\section*{The functional and the claim}

\textbf{Student:} The Luttinger--Ward functional is supposed to have the self-energy as its derivative. But $\Sigma$ depends on $G$, so varying $\mathrm{Tr}(\Sigma G)$ produces a term $\mathrm{Tr}(\delta\Sigma\,G)$. How can a numerical factor dispose of it?

\textbf{Lecturer:} Fix the conventions first. We take fermions at inverse temperature $\beta$, with $\hbar=1$. A label $1=(i,\sigma,\tau)$ holds site, spin and imaginary time; $\int d1$ sums over the first two and integrates $\tau$ from $0$ to $\beta$. The Green's function is $G(1,2)=-\langle T\,c(1)c^\dagger(2)\rangle$, with equal times read as $\tau_2=\tau_1+0^+$. Dyson's equation and the trace are
\begin{equation}
G^{-1}=G_0^{-1}-\Sigma,\qquad \mathrm{Tr}(XY)=\int d1\,d2\,X(1,2)\,Y(2,1).
\end{equation}
The bare interaction $v(1,2)=v(2,1)$ is instantaneous and enters the Grassmann action as $\lambda S_I$, with
\begin{equation}
S_I=\frac12\int d1\,d2\;v(1,2)\,\bar\psi(1)\psi(1)\,\bar\psi(2)\psi(2).
\end{equation}
The parameter $\lambda$ counts orders, and all series are formal power series in it.

A skeleton self-energy diagram is connected, stays connected when any one $G$ line is cut, and contains no insertion, meaning no part without external legs that hangs on two $G$ lines. Let $\Sigma_n[G]$ be the sum of the skeletons with $n$ interactions, and $\Sigma=\sum_n\lambda^n\Sigma_n$. Define
\begin{equation}\label{phi}
\Phi[G]=\sum_{n\ge1}\lambda^n\Phi_n,\qquad \Phi_n=\frac{1}{2n}\,\mathrm{Tr}\bigl(\Sigma_n[G]\,G\bigr).
\end{equation}
The claim is that, for arbitrary variations of $G$ at fixed $v$,
\begin{equation}\label{claim}
\delta\Phi=\mathrm{Tr}(\Sigma\,\delta G),\qquad\text{that is,}\qquad \Sigma(1,2)=\frac{\delta\Phi}{\delta G(2,1)}.
\end{equation}

\section*{First route: counting diagrams}

\textbf{Student:} Closed diagrams of the same order can have different symmetry factors. How can one factor $1/2n$ serve them all?

\textbf{Lecturer:} Label the diagrams, and they all carry the same weight. Number the ends of the $k$th interaction $2k-1$ and $2k$. For a Gaussian weight with propagator $G$, Wick's theorem gives the average of $\prod_a\bar\psi(a)\psi(a)$ as the determinant of the matrix $G(a,a')$. A closed diagram of order $n$ is therefore a permutation $P$ of the $2n$ ends. It contributes $\lambda^nD_P$ to $-\langle e^{-\lambda S_I}\rangle$, where
\begin{equation}\label{DP}
D_P=\frac{(-1)^{n+1}}{2^n\,n!}\,\mathrm{sgn}P\int d1\cdots d(2n)\prod_{k=1}^{n}v(2k-1,2k)\prod_{a=1}^{2n}G(a,Pa).
\end{equation}

\textbf{Student:} Self-energy diagrams have their own signs and weights. Why should they match these?

\textbf{Lecturer:} They come from $\langle\bar\psi(q)\psi(p)\,e^{-\lambda S_I}\rangle$, whose determinant has an extra row $p$ and an extra column $q$. Apart from the terms with the factor $G(p,q)$, each term contains two external legs, $G(p,a')$ and $G(a,q)$. Remove them and join $a$ to $a'$: you get a permutation $P$ with $Pa=a'$. This takes one element out of a cycle and so reverses the sign of the permutation, turning the $(-1)^n$ of the exponential into the $(-1)^{n+1}$ of \eqref{DP}.

Given $P$ and $a$, the step can be undone. Labelled diagrams with amputated legs thus correspond one to one to pairs $(P,a)$. The value $D_{P,a}(r,s)$ of such a diagram is \eqref{DP} with the line $G(a,Pa)$ opened, that is, replaced by $\delta(Pa,r)\,\delta(a,s)$. Closing the line again, and applying the product rule to \eqref{DP}, give
\begin{equation}\label{open}
\mathrm{Tr}(D_{P,a}\,G)=D_P,\qquad \delta D_P=\sum_{a=1}^{2n}\mathrm{Tr}(D_{P,a}\,\delta G).
\end{equation}

\textbf{Student:} But you keep just the skeletons. If opening one line gives a skeleton and opening another does not, your count of $2n$ fails.

\textbf{Lecturer:} That cannot happen. Divide the $n$ interactions into two non-empty groups. Each interaction has two incoming and two outgoing lines, so as many lines enter a group as leave it, and an even number cross the division. Call $P$ irreducible if at least four lines cross every division. For $n=1$ there is no division, and both permutations are irreducible.

Opening any line of an irreducible $P$ leaves at least three lines across every division. The result is connected, survives one cut and has no insertion: it is a skeleton.

Any other $P$ has a division crossed by zero or two lines. With zero, every opening is disconnected. With two, opening one of those two leaves a diagram that falls apart at one cut. Opening any other line puts both external legs in one group, and the other group is then an insertion. So either all $2n$ openings are skeletons or none is.

Summing over the irreducible permutations and using the first relation in \eqref{open}, we find
\begin{equation}\label{count}
\Sigma_n=\sum_{P\ \mathrm{irr}}\sum_{a=1}^{2n}D_{P,a},\qquad
\mathrm{Tr}(\Sigma_nG)=2n\sum_{P\ \mathrm{irr}}D_P .
\end{equation}
Hence $\Phi_n=\sum_{P\ \mathrm{irr}}D_P$, and the second relation in \eqref{open} gives $\delta\Phi_n=\mathrm{Tr}(\Sigma_n\,\delta G)$, which is \eqref{claim}. The term you asked about is $\mathrm{Tr}(\delta\Sigma_n\,G)=(2n-1)\,\mathrm{Tr}(\Sigma_n\,\delta G)$.

\section*{Second route: Legendre transform and scaling}

\textbf{Student:} That rests on a count of lines. Can you get the factor without one?

\textbf{Lecturer:} Discretise time and absorb the time step into the fields, so that the labels form a finite set of size $N$ and integrals become sums. Treat $A=G_0^{-1}$ as a freely variable invertible matrix, and define
\begin{equation}\label{Z}
Z=\int D\bar\psi\,D\psi\;e^{\bar\psi A\psi-\lambda S_I},\qquad W=-\ln Z,
\end{equation}
with $Z=\det(-A)$ at $\lambda=0$. Averages now refer to this interacting weight, and $G(1,2)=\langle\bar\psi(2)\psi(1)\rangle$. Differentiation gives
\begin{equation}\label{dW}
dW=-\mathrm{Tr}(G\,dA)+\langle S_I\rangle\,d\lambda .
\end{equation}
We next take $G$ as the independent variable in place of $A$.

\textbf{Student:} Why should $G$ determine $A$?

\textbf{Lecturer:} As a power series it does. We have $G=A^{-1}+O(\lambda)$. Insert
\begin{equation}\label{inv}
A=G^{-1}+\tilde\Sigma,\qquad \tilde\Sigma=\sum_{n\ge1}\lambda^n\tilde\Sigma_n[G].
\end{equation}
At order $\lambda^n$ the new unknown appears as $-G\tilde\Sigma_nG$, and the remaining terms involve lower orders. For invertible $G$ this fixes each $\tilde\Sigma_n$ uniquely. By Dyson's equation, $\tilde\Sigma$ is the self-energy expressed through $G$. Now define
\begin{equation}\label{Psi}
\Psi[G,\lambda]=W+\mathrm{Tr}(AG)-N-\ln\det(-G).
\end{equation}
At $\lambda=0$ we have $A=G^{-1}$ and $W=\ln\det(-G)$, so $\Psi$ vanishes. In its differential the terms in $dA$ cancel by \eqref{dW}. With $d\ln\det(-G)=\mathrm{Tr}(G^{-1}dG)$, what remains is
\begin{equation}\label{dPsi}
d\Psi=\mathrm{Tr}(\tilde\Sigma\,dG)+\langle S_I\rangle\,d\lambda .
\end{equation}

\textbf{Student:} So some functional has the self-energy as its derivative. I still see no $1/2n$.

\textbf{Lecturer:} Substitute $\psi\to s\psi$ in \eqref{Z}, leaving $\bar\psi$ alone. The Grassmann measure acquires $s^{-N}$, the bilinear term $s$, and $S_I$ the factor $s^2$. A change of variables leaves $Z$ unchanged, so the derivative of $\ln Z$ at $s=1$ is zero:
\begin{equation}
0=-N+\mathrm{Tr}(AG)-2\lambda\langle S_I\rangle .
\end{equation}
By \eqref{inv}, $\mathrm{Tr}(AG)-N=\mathrm{Tr}(\tilde\Sigma G)$. Then \eqref{dPsi} gives
\begin{equation}
\lambda\,\frac{\partial\Psi}{\partial\lambda}\bigg|_G=\frac12\,\mathrm{Tr}(\tilde\Sigma G).
\end{equation}
Integrate from $\lambda=0$ at fixed $G$:
\begin{equation}
\Psi=\sum_{n\ge1}\frac{\lambda^n}{2n}\,\mathrm{Tr}(\tilde\Sigma_nG).
\end{equation}
The $2$ comes from the two fields $\psi$ in the interaction, and the $n$ from the integration over the coupling.

\textbf{Student:} Your $\tilde\Sigma_n$ were never defined as skeletons.

\textbf{Lecturer:} Here we use the skeleton theorem: every one-particle irreducible diagram built from $G_0$ arises once, by inserting self-energy parts into the lines of a unique skeleton. The skeleton series therefore satisfies \eqref{inv}. That equation has one solution, so $\tilde\Sigma_n=\Sigma_n$ and $\Psi=\Phi$, and \eqref{dPsi} at fixed $\lambda$ is \eqref{claim}.

Rearranging \eqref{Psi} also gives
\begin{equation}\label{W}
W=\Phi[G]+\ln\det(-G)-\mathrm{Tr}(AG)+N .
\end{equation}
At fixed $A$ the right side varies by $\mathrm{Tr}[(\Sigma+G^{-1}-A)\,\delta G]$, so it is stationary where Dyson's equation holds.

\section*{The kernel}

\textbf{Student:} Then is $\delta\Sigma(1,2)/\delta G(3,4)$ unchanged when I swap $(1,2)$ with $(3,4)$?

\textbf{Lecturer:} Watch the order: the trace reverses the indices of $G$. Define
\begin{equation}
K(1,2;3,4)=\frac{\delta\Sigma(1,2)}{\delta G(4,3)}=\frac{\delta^2\Phi}{\delta G(4,3)\,\delta G(2,1)} .
\end{equation}
Each $\Phi_n$ is a polynomial in $G$, so the two derivatives commute:
\begin{equation}\label{sym}
K(1,2;3,4)=K(3,4;1,2).
\end{equation}
A proposed self-energy whose kernel violates \eqref{sym} is therefore not the derivative of any twice continuously differentiable functional.

\section*{Second Born approximation for the Hubbard dimer}

\textbf{Student:} Show me the factor in a case where I can check it independently.

\textbf{Lecturer:} Set $\lambda=1$ and take two sites with hopping $t>0$ at chemical potential $U/2$:
\begin{equation}
H=-t\sum_\sigma\bigl(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\bigr)+U\sum_i n_{i\uparrow}n_{i\downarrow}-\frac U2\sum_{i\sigma}n_{i\sigma}.
\end{equation}
Here $v$ equals $U$ between opposite spins on one site. Write $x=(i,\tau)$, let $\bar\sigma$ be the spin opposite to $\sigma$, and keep $G$ and its variations diagonal in spin. The second Born functional is $\Phi_1+\Phi_2$.

At first order the exchange permutation vanishes, because it would join opposite spins. At second order four permutations are irreducible, each with prefactor $-1/8$. The two four-cycles vanish for the same reason. The other two, $(13)(24)$ and $(14)(23)$, are even, and each has two spin assignments. Thus
\begin{equation}\label{born}
\begin{aligned}
\Phi_1&=U\int dx\;G_\uparrow(x,x)\,G_\downarrow(x,x),\\
\Phi_2&=-\frac{U^2}{2}\int dx\,dy\;G_\uparrow(x,y)G_\uparrow(y,x)\,G_\downarrow(x,y)G_\downarrow(y,x).
\end{aligned}
\end{equation}
Differentiation gives
\begin{equation}\label{sigma}
\Sigma_\sigma(x,y)=U\delta(x,y)\,G_{\bar\sigma}(x,x)-U^2G_\sigma(x,y)\,G_{\bar\sigma}(x,y)\,G_{\bar\sigma}(y,x).
\end{equation}
Closing these terms with $G_\sigma(y,x)$ and summing over spin returns $2\Phi_1$ and $4\Phi_2$, as \eqref{phi} requires. The kernel $K_{\sigma\sigma'}(x,y;z,w)=\delta\Sigma_\sigma(x,y)/\delta G_{\sigma'}(w,z)$ is
\begin{equation}
\begin{aligned}
K_{\sigma\sigma}={}&-U^2\delta(x,w)\delta(y,z)\,G_{\bar\sigma}(x,y)G_{\bar\sigma}(y,x),\\
K_{\sigma\bar\sigma}={}&U\delta(x,y)\delta(x,z)\delta(x,w)\\
&-U^2\delta(x,w)\delta(y,z)\,G_\sigma(x,y)G_{\bar\sigma}(y,x)\\
&-U^2\delta(x,z)\delta(y,w)\,G_\sigma(x,y)G_{\bar\sigma}(x,y).
\end{aligned}
\end{equation}
Use the delta functions, and each term is unchanged under $(\sigma,x,y)\leftrightarrow(\sigma',z,w)$.

\textbf{Student:} That shows consistency. Does the factor $1/4$ give the right grand potential?

\textbf{Lecturer:} Evaluate $\Phi_2$ at the Hartree solution $g$. Its self-energy $U/2$ cancels the chemical potential, leaving levels $\pm t$. With $b=\beta t/2$ and $u=t(\tau-\beta/2)$, for $0<\tau<\beta$,
\begin{equation}
g_{11}(\tau)=g_{22}(\tau)=-\frac{\cosh u}{2\cosh b},\qquad
g_{12}(\tau)=g_{21}(\tau)=-\frac{\sinh u}{2\cosh b},
\end{equation}
and $g(-\tau)=-g(\beta-\tau)$. Since $\cosh^4u+\sinh^4u=(3+\cosh4u)/4$, equation \eqref{born} becomes
\begin{equation}\label{phi2}
\Phi_2[g]=-\frac{\beta U^2}{16\,t\cosh^4b}\int_{-b}^{b}du\,\frac{3+\cosh4u}{4}
=-(\beta U)^2\,\frac{\sinh4b+12b}{256\,b\cosh^4b}.
\end{equation}
The interacting $G$ differs from $g$ at order $U^2$, so by stationarity we may insert $g$ in \eqref{W} without changing $W$ at that order. Now $g$ is independent of $U$, while $A$ and $\Phi_1[g]$ are linear in it. The $U^2$ term of $-\ln Z$ must therefore be $\Phi_2[g]$.

Compare this with the spectrum of $H$. The empty state, the full state and the odd combination of doubly occupied sites have energy $0$. The triplet has $-U$. The states with one or three electrons give $-U/2\pm t$, four times each. The two even singlets have diagonal energies $-U$ and $0$ and a coupling of magnitude $2t$, hence levels $-U/2\pm\sqrt{4t^2+U^2/4}$. So
\begin{equation}
Z=e^{\beta U/2}\Bigl[6\cosh\frac{\beta U}{2}+8\cosh\beta t+2\cosh\Bigl(\beta\sqrt{4t^2+U^2/4}\Bigr)\Bigr].
\end{equation}
The bracket expands as
\begin{equation}
16\cosh^4b+(\beta U)^2\,\frac{\sinh4b+12b}{16\,b}+O(U^4),
\end{equation}
and the $U^2$ term of $-\ln Z$ is \eqref{phi2}.

The parabola $\Phi_2[g]=\mathrm{Tr}(\Sigma_2g)/4$ follows the exact curve at weak coupling and falls below it only as higher orders become important. The figure shows this against $\beta U$ at fixed $b=1.0$, the exact curve being $W=-\ln Z$ with its zeroth- and first-order terms removed. Leave out the $1/n$, and the resulting $\mathrm{Tr}(\Sigma_2g)/2$ has twice the correct curvature already at $U=0$.

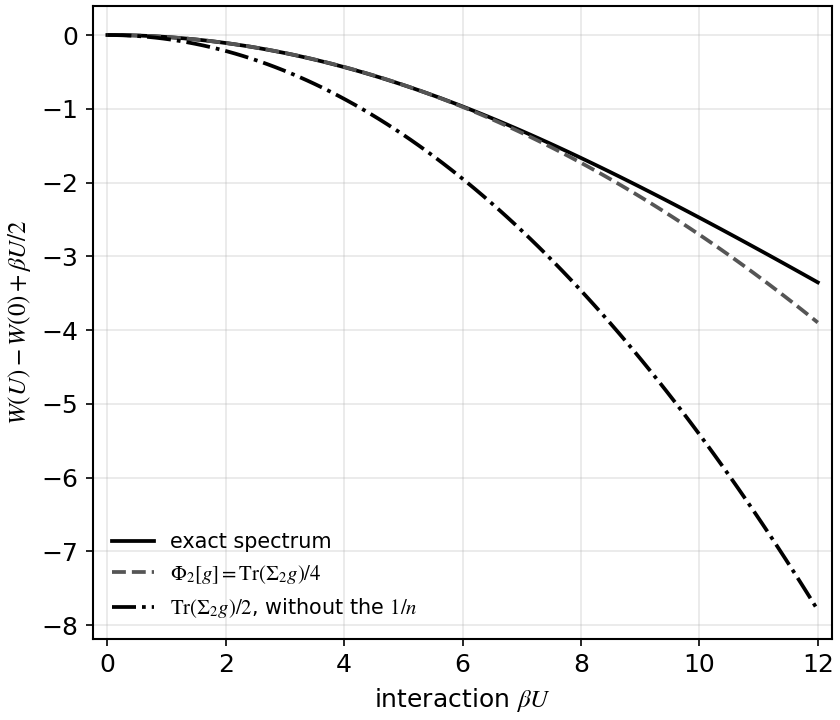

For numbers, take the assumed model values $t=1$~eV and $U=2$~eV at $k_BT=0.5$~eV. Integrating the second-order part of \eqref{sigma} against $g$ gives $\mathrm{Tr}(\Sigma_2g)=-1.732$, four times the value $\Phi_2=-0.4331$ from \eqref{phi2}. To test \eqref{claim}, vary $g$ through $b$ at fixed $\beta$ and $U$. Equation \eqref{phi2} gives $\partial_b\Phi_2=0.4161$, and direct integration gives $\mathrm{Tr}(\Sigma_2\,\partial_bg)=0.4161$.

\section*{What each route assumes}

\textbf{Student:} If both routes reach \eqref{claim}, do they rest on the same premises?

\textbf{Lecturer:} No. The first uses Wick's rules and a bare interaction, independent of $G$, with two incoming and two outgoing lines. That premise gives both the $2n$ lines and the even number of lines across a division. It needs neither an inverse of $G$ nor a $G$ that solves Dyson's equation. Because \eqref{open} holds for each permutation separately, any chosen set of irreducible diagrams obeys \eqref{phi}, \eqref{claim} and \eqref{sym}, provided all $2n$ openings of each are kept in $\Sigma$.

The second uses a partition function on a finite set of labels, with the continuum limit taken order by order. It needs an invertible $G$, the formal inversion \eqref{inv}, and an interaction of degree two in $\psi$. It counts no diagrams, and calls on the skeleton theorem just to identify its coefficients. It proves the rule for each complete order, without separating the diagrams within an order.

\textbf{Student:} And if the series diverges?

\textbf{Lecturer:} Both proofs compare coefficients of $\lambda^n$, so neither assumes or establishes convergence, or a unique $A[G]$ at finite coupling. The second Born functional consists of the complete first and second orders. It is a polynomial in $G$, and either route gives \eqref{claim} and \eqref{sym} for it at every $U$.